Slight relaxation and the growth-rate dependence of the apparent critical thickness

The assumption I want to test is that the strain already relaxed does not weaken the drive for further relaxation. My case is a tensile Si film on relaxed Si(1−x)Ge(x), x = 0.2, grown at 700 °C.

Model and conventions

All strains are positive magnitudes. f is the mismatch strain, γ(h) the part of it taken up by misfit dislocations, and f − γ the elastic strain left in the film. At thickness h the film would keep a residual strain f hc/h in mechanical equilibrium, where hc is the equilibrium critical thickness. The excess strain f − γ − f hc/h drives relaxation, and I take the rate law

dγ/dt = K (f − γ − f hc/h)² (γ + g0).

K is a rate coefficient at the growth temperature and g0 is a source term that lets relaxation start from γ = 0. Growth is steady, h = Vt, and γ = 0 at h = hc. The apparent critical thickness h_d is the thickness at which γ reaches the detection level g_d < f.

I scale everything: z = h/hc, y = γ/f, y0 = g0/f, y_d = g_d/f, p(z) = 1 − 1/z and a = K f² hc/V. Then

dy/dz = a (p − y)² (y + y0).

Dividing by y + y0 and integrating from z = 1 to detection at z_d gives

L = a ∫₁^(z_d) (p − y)² dz, with L = ln(1 + g_d/g0).   (1)

Equation (1) still contains the full rate law.

Where the assumption enters

It enters as the y inside the square. If I drop that y, the integral is elementary:

G(z) = ∫₁^z p² ds = z − 1/z − 2 ln z,

and detection falls at z0, where a G(z0) = L. In the original variables this is

K f² [h − hc²/h − 2hc ln(h/hc)] = V ln(1 + g_d/g0).

Near z = 1, G approaches (z − 1)³/3. The offset is then z0 − 1 ≈ X = (3L/a)^(1/3), so h_d − hc is proportional to V^(1/3).

The y in the factor y + y0 has to stay. It produces the logarithm, and it is compared with y0, whereas the y in the square is compared with p.

First correction

I put y back into the square and expand. To keep the orders clean I scale g0 and g_d down together at a fixed ratio, with a fixed. L and z0 then do not move, and y is of first order in y0. To that order I can use the uncorrected history inside the integral:

Y(z) = y0 [exp(aG(z)) − 1].

Equation (1) becomes

L/a = G(z_d) − 2 ∫₁^(z_d) p Y dz + terms of second order.

With z_d = z0 + δ and G′ = p², the first-order terms give

δ = [2y0 / p(z0)²] ∫₁^(z0) p(z) [exp(aG(z)) − 1] dz.   (2)

The integrand is positive for z > 1, so δ > 0: back-stress from the relaxed strain delays detection. The thickness shift is hc δ.

Slow-growth form

For z0 close to 1 I set p ≈ z − 1 and z − 1 = Xu, so that aG ≈ Lu³. The factors of X cancel:

δ → 2y0 J, J = ∫₀¹ u [exp(Lu³) − 1] du = Σ (n ≥ 1) Lⁿ / [n! (3n + 2)].

The premises are y_d ≪ X ≪ 1. In this range the correction adds a constant to the apparent critical thickness and leaves the coefficient of V^(1/3) alone. Relative to X it grows as V^(−1/3) when growth is slowed.

Size in the Si film

The model parameters are assumed: f = 0.008, hc = 12 nm, K = 1000 s⁻¹ and g0 = 0.0001. I set the detection level at g_d = 0.0004, so L = 1.61. The results below belong to this model film. I use the full G and equation (2), not the near-hc forms. The last entry, y_d/p(z0), is the ratio of relaxed strain to drive at detection, which the expansion treats as small.

V = 0.1 nm/s: uncorrected h_d = 28.0 nm; shift = 0.55 nm, or 3.5 % of h_d − hc; y_d/p = 0.088.

V = 0.01 nm/s: uncorrected h_d = 17.8 nm; shift = 0.30 nm, or 5.1 % of h_d − hc; y_d/p = 0.15.

V = 0.001 nm/s: uncorrected h_d = 14.4 nm; shift = 0.22 nm, or 9.2 % of h_d − hc; y_d/p = 0.30.

The shift in nanometres shrinks from the first rate to the last, but its share of h_d − hc rises. The slow-growth constant, 2hc y0 J, is 0.17 nm.

A bound on the full shift

I can bracket the full solution at the fastest of these rates without trusting the expansion. First, y cannot overtake p: both start at zero, p rises first, and wherever y = p the rate dy/dz vanishes while dp/dz = 1/z² is positive. Hence 0 ≤ y ≤ p and (p − y)² ≤ p², which gives y ≤ Y and z_d ≥ z0.

Next I define zP by a ∫₁^(zP) (p − Y)² dz = L. As long as Y ≤ p up to zP, the true integrand (p − y)² is at least (p − Y)², so z_d ≤ zP. The condition needs checking at zP alone, because Y/p increases with z: Y′/Y ≥ p²/G ≥ 1/(z − 1), while p′/p = 1/[z(z − 1)] is smaller.

At V = 0.1 nm/s the condition holds, and the full shift lies between 0 and 0.64 nm. The first-order value of 0.55 nm lies inside this bracket.

Where the uncorrected law contradicts the model

The inequality y < p for z > 1 also sets a floor. Detection requires p(z_d) > y_d, hence

h_d > hc / (1 − g_d/f).

Here the floor is 12.6 nm, whatever the growth rate. The uncorrected law sends h_d to hc as V → 0, so it must cross the floor. With zf = 1/(1 − y_d), that happens at

V_f = K f² hc G(zf) / L = 2.1 × 10⁻⁵ nm/s.

Below V_f the uncorrected formula places detection at a thickness where the available excess strain is smaller than the strain to be detected.

The first correction does not repair this limit. Since 2/(3n + 2) ≤ 2/5 for n ≥ 1, the series gives 2y0 J ≤ (2/5) y0 (exp L − 1) = (2/5) y_d, while the floor sits at an offset y_d/(1 − y_d) > y_d. As X → 0, X + 2y0 J therefore also drops below the floor. At the other end, the next order of G near z = 1, G = (z − 1)³/3 − (z − 1)⁴/2 + …, gives z0 − 1 = X + X²/2 + …. Using V^(1/3) with a constant offset therefore requires y_d ≪ X ≪ 1 and also X² ≪ y0 J: growth fast enough that the drive at detection far exceeds the strain already relaxed, yet slow enough that the next term of the uncorrected law stays far below the offset.

The uncorrected offset h_d − hc is compared with the offset including the first correction (2), and both with the floor, as the growth rate V varies at fixed f = 0.008, hc = 12 nm, K = 1000 s⁻¹, g0 = 0.0001 and g_d = 0.0004. On the logarithmic scale the two curves nearly coincide at fast growth and separate as growth slows. The uncorrected curve meets the floor at V_f, and the corrected one still crosses it, at a lower rate.

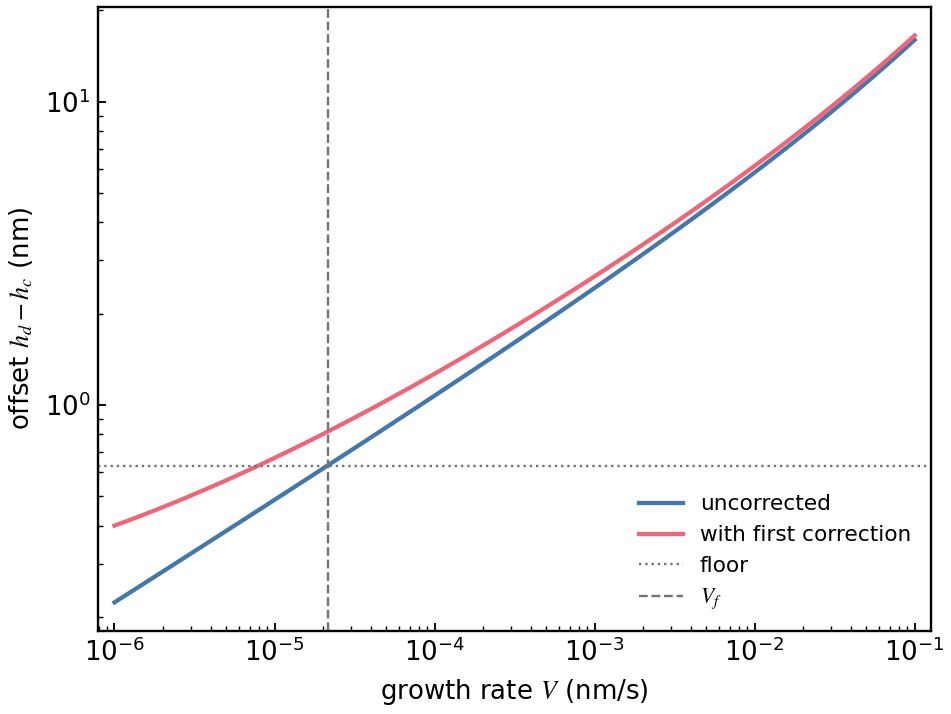

